For an unresolved phase defect beside an absorber of given relative amplitude, a trim of the absorber cancels the in-phase error if the required area is positive and available, while a quadrature error generally remains.

\paragraph{At ``relative amplitude''.}
Take a thin mask in scalar optics, lit coherently along the axis at wavelength $\lambda$, with time factor $e^{-i\omega t}$ and all lengths on the mask side. The clear multilayer reflects with amplitude 1. A buried defect changes this to $e^{i\phi}$, $0<\phi<2\pi$, over an area $A_d$. The absorber reflects with $r=\rho e^{i\psi}$, $0<\rho<1$. It models a TaBN layer with weak residual reflection, and the values found below belong to the model, not to the material. Trimming an area $A$ of absorber that does not overlap the defect turns $r$ into 1 there. The departure from the intended mask, integrated over area, is
\begin{equation}\label{S}
S=A_d(e^{i\phi}-1)+A(1-r)\equiv P+iQ .
\end{equation}

\paragraph{At ``unresolved''.}
The premise is that the perturbed region is so small against $\lambda/\mathrm{NA}$ that its spectrum is taken as the constant $S$ across a circular, aberration-free pupil of numerical aperture NA. A paraxial defocus $z$ gives spatial frequency $f$ the phase $-\pi\lambda zf^2$ relative to the axial wave. The field added at the centre of the image is
\begin{equation}
S\int_0^{\mathrm{NA}/\lambda}e^{-i\pi\lambda zf^2}\,2\pi f\,df=\frac{S}{A_0}\,g(u),
\qquad g(u)=\frac{\sin u-i(1-\cos u)}{u},
\end{equation}
with $A_0=\lambda^2/(\pi\,\mathrm{NA}^2)$ and $u=\pi\,\mathrm{NA}^2z/\lambda$. An object of strength $s=S/A_0=a+ib$ in a clear field therefore has the central intensity
\begin{equation}\label{I}
I(u)=|1+sg|^2=1+2a\,\frac{\sin u}{u}+2b\,\frac{1-\cos u}{u}+2|s|^2\,\frac{1-\cos u}{u^2}.
\end{equation}

\paragraph{At ``in-phase''.}
If the intended mask gives the field $U_0$ at the defect, the intensity error to first order in $S$ is $\Delta I=2\,\mathrm{Re}(U_0^*Sg)/A_0$. Let the absorber be a pad inside the same unresolved region, in clear surroundings. To first order in all areas $U_0$ may be replaced by 1, so
\begin{equation}\label{dI}
\Delta I=\frac{2}{A_0}\left[P\,\frac{\sin u}{u}+Q\,\frac{1-\cos u}{u}\right].
\end{equation}
The error in focus vanishes for $P=0$. Provided the pad is large enough, the trim and the remaining quadrature part are
\begin{equation}\label{trim}
A_c=\frac{A_d(1-\cos\phi)}{1-\rho\cos\psi},\qquad
Q_c=A_d\sin\phi-A_c\,\rho\sin\psi .
\end{equation}
The remaining error is odd in defocus, with slope $Q_c/A_0$ at $u=0$.

\paragraph{At ``generally remains''.}
Complete cancellation, $S=0$, requires $1-r$ to have the same argument as $1-e^{i\phi}=2\sin(\phi/2)\,e^{i(\phi-\pi)/2}$. The number $1-r$ lies on a circle of radius $\rho$ about 1, and the tangents from the origin limit the size of its argument to $\arcsin\rho$. A necessary condition is thus
\begin{equation}\label{window}
|\phi-\pi|\le 2\arcsin\rho .
\end{equation}

\paragraph{Where the four parameters come from.}
Let $\lambda=13.5$ nm and $\mathrm{NA}=0.0825$, so that $A_0=8523$ nm$^2$. Two sites are imaged: the defect on the bare blank (index $d$), and an isolated, unresolved absorber pad of area $A_t=400$ nm$^2$ on sound multilayer (index $t$). The readings $I_-,I_0,I_+$ are taken at $u=-\pi,0,\pi$, that is, in focus and at $z=\pm1.98\ \mu$m. They are made for this exercise and normalised to the clear field.
\begin{center}
\begin{tabular}{lccc}
site & $I_-$ & $I_0$ & $I_+$\\ \hline
defect & 0.942 & 0.955 & 1.060\\
pad & 0.997 & 0.898 & 1.005
\end{tabular}
\end{center}
Each has an independent standard error $\sigma=0.001$, rounding included. The optical settings, the normalisation and $A_t$ are taken as free of error. The unknowns are $A_d$, $\phi$, $\rho$ and $\psi$, and from them the trim for this defect beside such a pad.

\paragraph{How to invert without linearising.}
Equation \eqref{I} gives $I_\pm=1\pm4b/\pi+4|s|^2/\pi^2$ and $I_0=(1+a)^2+b^2$. At each site, therefore,
\begin{equation}\label{ab}
b=\frac{\pi}{8}(I_+-I_-),\qquad a=-1+\sqrt{I_0-b^2}.
\end{equation}
The results are $a_d=-0.0239$, $b_d=0.0463$, $a_t=-0.0524$ and $b_t=0.0031$. The mean of $I_+$ and $I_-$ has not been used and fixes the sign of the root. The chosen sign predicts 1.0011 for the defect and 1.0011 for the pad, both within $\sigma$ of the data. The other sign predicts 2.58 and 2.54 and is rejected.

The strengths are $s_d=A_d(e^{i\phi}-1)/A_0$ and $s_t=A_t(r-1)/A_0$. Using $|e^{i\phi}-1|^2=2(1-\cos\phi)$, we obtain
\begin{equation}\label{par}
A_d=-A_0\frac{|s_d|^2}{2a_d},\qquad
\tan\frac{\phi}{2}=-\frac{a_d}{b_d},\qquad
\rho e^{i\psi}=1+\frac{A_0}{A_t}s_t .
\end{equation}
With $\kappa=a_d/a_t$, equation \eqref{trim} becomes
\begin{equation}\label{direct}
A_c=\kappa A_t,\qquad Q_c=A_0(b_d-\kappa b_t).
\end{equation}

\paragraph{How the errors carry through.}
To first order in the reading errors, \eqref{ab} gives
\begin{equation}
\delta b=\frac{\pi}{8}(\delta I_+-\delta I_-),\qquad
\delta a=\frac{\delta I_0}{2(1+a)}-k\,\delta b,\qquad k=\frac{b}{1+a}.
\end{equation}
The errors $\delta I_0$ and $\delta b$ are independent, with variances $\sigma^2$ and $\pi^2\sigma^2/32$. Any two inferred quantities $F$ and $G$ then have the covariance
\begin{equation}\label{cov}
\sigma^2\sum_{d,t}\left[\frac{\partial_aF\,\partial_aG}{4(1+a)^2}
+\frac{\pi^2}{32}(\partial_bF-k\,\partial_aF)(\partial_bG-k\,\partial_aG)\right],
\end{equation}
and $F=G$ gives the variance. The derivatives are read from the differentials of \eqref{par} and \eqref{direct}:
\begin{align}
\delta A_d&=A_0\,\frac{\cos\phi\,\delta a_d+\sin\phi\,\delta b_d}{1-\cos\phi},\\
\delta\phi&=-\frac{A_0}{A_d}\left(\cot\frac{\phi}{2}\,\delta a_d+\delta b_d\right),\\
\delta\rho+i\rho\,\delta\psi&=\frac{A_0}{A_t}\,e^{-i\psi}(\delta a_t+i\,\delta b_t),\\
\delta A_c&=\frac{A_t}{a_t}(\delta a_d-\kappa\,\delta a_t),\\
\delta Q_c&=A_0\left[\delta b_d-\kappa\,\delta b_t-\frac{b_t}{a_t}(\delta a_d-\kappa\,\delta a_t)\right].
\end{align}
The inferred values and their standard errors within the model are:
\begin{center}
\begin{tabular}{lc}
quantity & value\\ \hline
$A_d$ (nm$^2$) & $485\pm11$\\
$\phi$ (degrees) & $54.5\pm1.1$\\
$\rho$ & $0.134\pm0.011$\\
$\psi$ (degrees) & $150.0\pm5.0$\\
$A_c$ (nm$^2$) & $182.2\pm4.3$\\
$Q_c$ (nm$^2$) & $382.8\pm5.2$
\end{tabular}
\end{center}

\paragraph{Why the error bars cannot be combined separately.}
The error of $\psi$ carries a factor $1/\rho$, so weak reflection makes the absorber phase uncertain. This factor is absent from $\delta A_c$, because the pad readings determine the combination $1-\rho\cos\psi$ directly. Moreover, \eqref{cov} gives $A_d$ and $\phi$ a correlation coefficient of $-0.88$: an overestimated area tends to come with an underestimated phase. Inserting the four tabulated errors into \eqref{trim} as if they were independent would give 8.2 nm$^2$ for $A_c$, nearly twice its standard error.

\paragraph{What the trim achieves.}
Since $A_c<A_t$, the pad is large enough. By \eqref{dI} the trim takes the first-order error in focus from $-0.048$ to zero. At $u=\pm\pi$ it changes the error from $\pm0.059$ to $\pm0.057$, leaving more than nine tenths of it. Condition \eqref{window} requires $\phi$ within $15.4^\circ$ of $\pi$. The inferred phase lies outside this window, so no trim area and no choice of $\psi$ at this $\rho$ makes $S$ vanish.

Setting $P=0$ in \eqref{dI} removes only the part of the error that is even in defocus, as the plot of $\Delta I$ against $u$ shows for the inferred defect before and after a trim of $A_c=182.2$ nm$^2$. The trimmed curve passes through zero in focus, but the quadrature part $Q_c=382.8$ nm$^2$ leaves the image too dark on one side of focus and too bright on the other. At $u=\pm\pi$, where the in-phase term vanishes, the two curves nearly coincide.

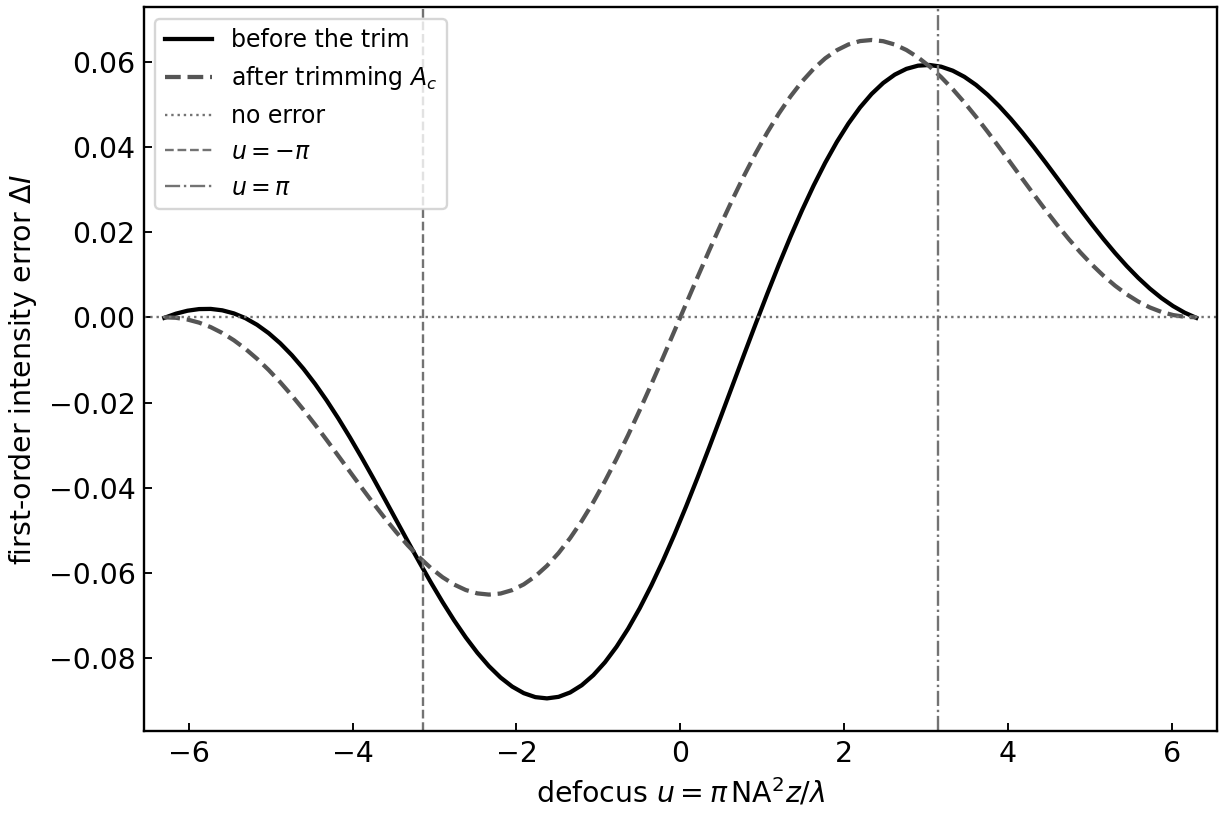

\paragraph{At ``beside an absorber''.}
Replace the pad by an absorbing half-plane whose edge passes through the unresolved region. The intended reflection amplitude is $(1+r)/2$ plus a part that is odd about the edge. The pupil is even, so the odd part gives no field on the edge, and $U_0=(1+r)/2$ at every defocus. The first-order error in focus now vanishes for $\mathrm{Re}[(1+r^*)S]=0$. Writing $S=iQ_c+(A-A_c)(1-r)$ and using $\mathrm{Re}[(1+r^*)(1-r)]=1-\rho^2$ gives the trim
\begin{equation}
A_e=A_c-\frac{Q_c\,\rho\sin\psi}{1-\rho^2},
\end{equation}
provided $A_e\ge0$. The same data, with errors carried through \eqref{cov}, yield $A_e=156.1\pm6.3$ nm$^2$. Although the absorber reflects just 1.8\,\% of the clear intensity, it rotates the reference phase at the edge enough to reduce the required trim by 14\,\%.